\section*{Self-heating in the two-current diode thermometer}

The two-current method assumes that the junction has the same temperature at both currents. We drop this assumption and find the resulting error to first order in the thermal resistance.

\subsection*{Where the assumption enters}

Take a model diode whose forward current $I\gg I_s$ and junction voltage $v$ obey
\begin{equation}
I=I_s\,e^{qv/nkT},\qquad I_s=CT^m e^{-E_g/nkT}.
\end{equation}
Here $q$ is the elementary charge and $k$ is Boltzmann's constant. The ideality factor $n$, band gap $E_g$, prefactor $C$, exponent $m$ and series resistance $R_s$ are constants. Solving for $v$ gives
\begin{equation}\label{eq:v}
v(I,T)=\frac{E_g}{q}+\frac{nkT}{q}\ln\frac{I}{CT^m},
\end{equation}
and the terminal voltage is $V=v+IR_s$. Apply $I_1=I$ and then $I_2=NI$, with $N>1$. If the junction stays at the chip temperature $T$, then $I_s$ cancels from $\Delta V=V_2-V_1$. With $a=(nk/q)\ln N$, the reading is
\begin{equation}
T_{\mathrm{read}}\equiv\frac{\Delta V}{a}=T+\delta T_R,\qquad
\delta T_R=\frac{q(N-1)IR_s}{nk\ln N}.
\end{equation}
Series resistance makes the reading too high.

\subsection*{The first correction}

Let each current flow until the temperature is steady, with all the power $P_i=I_iV_i$ leaving through a thermal resistance $\theta$. The junction temperatures are then
\begin{equation}\label{eq:heat}
T_i=T+\theta P_i .
\end{equation}
Differentiating Eq.~\eqref{eq:v} at fixed current gives the voltage drop per kelvin,
\begin{equation}
s_i\equiv-\frac{\partial v}{\partial T}
=\frac{E_g/q-v(I_i,T)}{T}+\frac{mnk}{q}.
\end{equation}
Since $v(I_2,T)-v(I_1,T)=aT$, we have $s_2=s_1-a$.

To first order in $\theta$, evaluate $P_i$ and $s_i$ at $T$. Heating shifts each voltage by $-s_i\theta P_i$, so $\Delta V$ changes by $-\theta(s_2P_2-s_1P_1)$. Dividing by $a$ gives $T_{\mathrm{read}}=T+\delta T_R+\delta T_H$, where
\begin{equation}\label{eq:result}
\delta T_H=\theta P_2-G\,\theta(P_2-P_1),\qquad G=\frac{s_1}{a}.
\end{equation}
The first term is the warming at the higher current. The second is the temperature difference between the two measurements, multiplied by $G$. Because $G$ contains $v$, the reading now depends on $I_s$. Since $P_1/P_2<1/N$, heating lowers the reading whenever $G>N/(N-1)$.

\subsection*{Size on a cooled silicon test chip}

Take $T$ = 200 K, $I$ = 10 $\mu$A and $N$ = 10. Assume $n$ = 1, $m$ = 3, $R_s$ = 5 $\Omega$ and $v(I,T)$ = 0.9 V, which fixes $C$. The compiled silicon values are $E_g$ = 1.12 eV (300 K; Wing 2021) and thermal conductivity $\kappa$ = 130 W/(m\,K) (temperature not stated; Ioffe Institute). The model treats both as independent of temperature, and the results below belong to this model.

Represent the diode as an isothermal hemisphere of assumed radius $r$ = 2 $\mu$m, set into the insulated surface of a half-space that is at $T$ far away. Adding the resistances of hemispherical shells gives
\begin{equation}
\theta=\int_r^\infty\frac{d\rho}{2\pi\kappa\rho^2}=\frac{1}{2\pi\kappa r},
\end{equation}
or 612 K/W. The powers are 9.00 and 94.0 $\mu$W, so the junction warms by 5.51 and 57.6 mK. With $s_1$ = 1.36 mV/K and $a$ = 0.198 mV/K, the gain is $G$ = 6.85.

Equation~\eqref{eq:result} gives $\delta T_H$ = −0.299 K. Solving Eqs.~\eqref{eq:v} and \eqref{eq:heat} self-consistently, without expansion, gives −0.299 K. The heating error is thus 5.2 times as large as the junction's greater temperature rise, and opposite in sign. It offsets 13\% of the series-resistance error $\delta T_R$ = 2.27 K, leaving a reading of 201.97 K.

The radius $r$ sets the heating error through $\theta\propto1/r$, and the figure shows the total error $T_{\mathrm{read}}-T$ against it at $T$ = 200 K, $I$ = 10 $\mu$A and $N$ = 10, with $R_s$ and $v(I,T)$ held fixed. For a large junction the error approaches $\delta T_R$; in this model heating cancels it at $r$ = 0.26 $\mu$m, and a smaller junction reads too low. The first-order and self-consistent curves nearly coincide over the whole range.

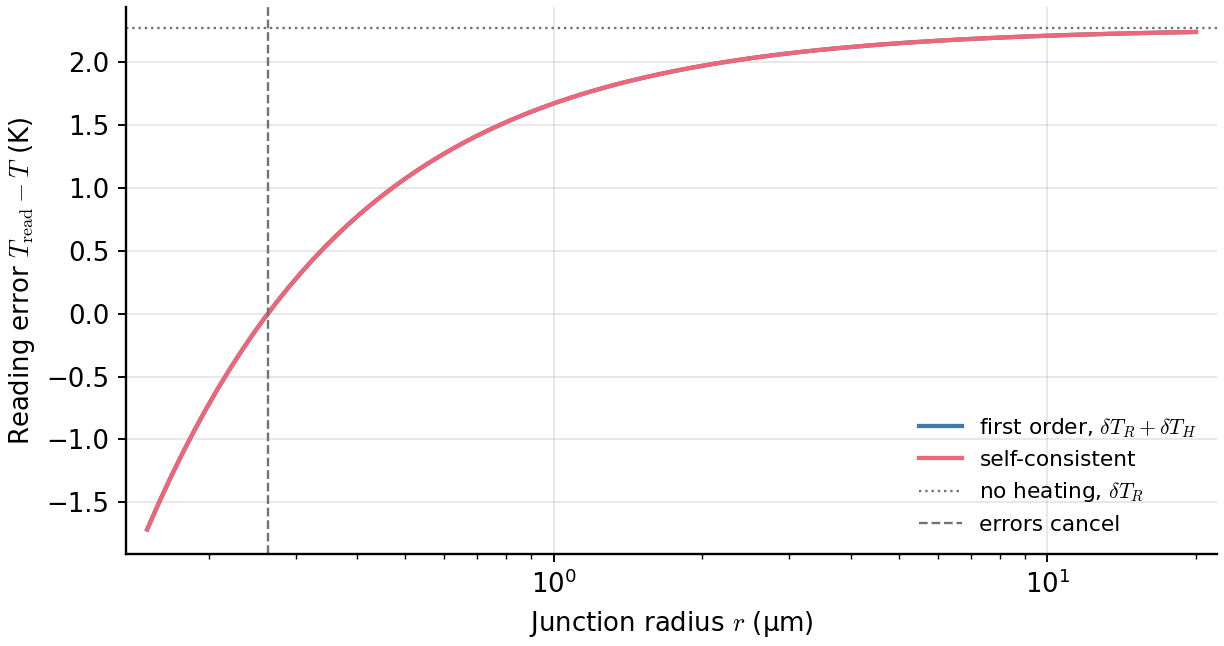

